An electron starts at $k=0$ in a single band of a chain with lattice constant $a$, driven by a uniform field $F=F_0\cos\omega t$. Scattering and transitions to other bands are left out of the model. The blue curve gives its crystal momentum folded into the first Brillouin zone, and the dotted lines join equivalent points on the zone edges. The red field curve has no vertical scale, but the blue one fixes its amplitude in units of $\omega/a$.

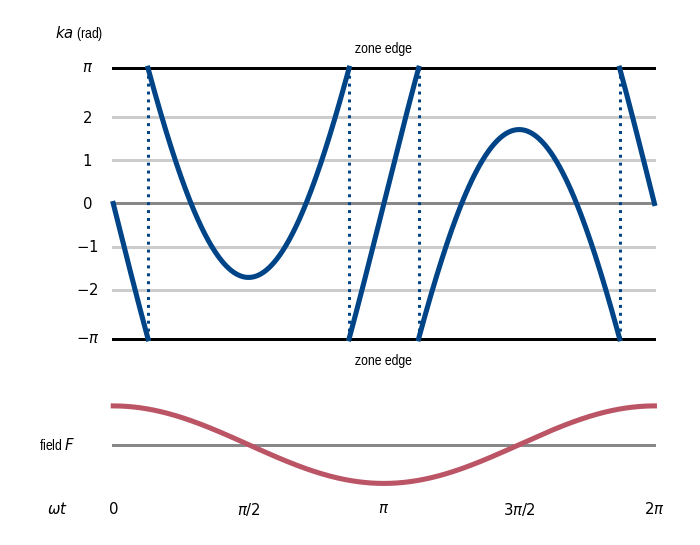

**Derivation.** In atomic units the electron's charge is $-1$, so $\dot k=-F$. With $\varphi=\omega t$ and $\beta=aF_0/\omega$, the unfolded momentum is

$$ka=-\beta\sin\varphi .$$

Between $\varphi=0$ and $\pi/2$ this decreases monotonically, so every passage through the zone edge goes the same way and adds $2\pi$ to the folded value. If there are $n$ passages in this quarter-cycle and the folded curve turns at the value $q$, then

$$q=-\beta+2\pi n\quad\Longrightarrow\quad \beta=2\pi n-q .$$

The turning value alone gives $\beta$ only modulo $2\pi$; the count $n$ supplies the rest. The first passage, at phase $\varphi_1$, satisfies $\beta\sin\varphi_1=\pi$. Eliminating $\beta$ leaves a relation between features of the drawing alone:

$$\sin\varphi_1=\frac{\pi}{2\pi n-q}.$$

**Reading the parameter.** Count the dotted lines to the left of $\pi/2$, then read the bottom of the blue trough against the grey grid. Inserting both gives $\beta\approx8.0$, uncertain by about 0.1 if the trough is read to 0.1.

**Test.** This value requires

$$\varphi_1=\arcsin\frac{\pi}{8.0}\approx0.40,$$

about a quarter of the way from 0 to $\pi/2$. The first dotted line stands there. One more turn through the zone, $\beta\approx14.3$, would leave the trough at the same depth but put the first passage at $\varphi_1\approx0.22$, clearly too early. The timing therefore confirms the integer, while the trough gives the finer value.

A second check needs no value of $\beta$. The folded curve next crosses zero at $\varphi_0$, where $\beta\sin\varphi_0=2\pi$, so

$$\sin\varphi_0=2\sin\varphi_1 .$$

With $\varphi_1\approx0.40$ this puts the zero near $0.9$, a little past the midpoint between 0 and $\pi/2$, as the falling blue branch shows.

**Result.** The field amplitude is $F_0\approx8\,\omega/a$. At the field's extrema $ka$ therefore advances eight times as fast as the phase of the drive. The bandwidth never entered: any band on this lattice, flat or steep, would give the same blue curve.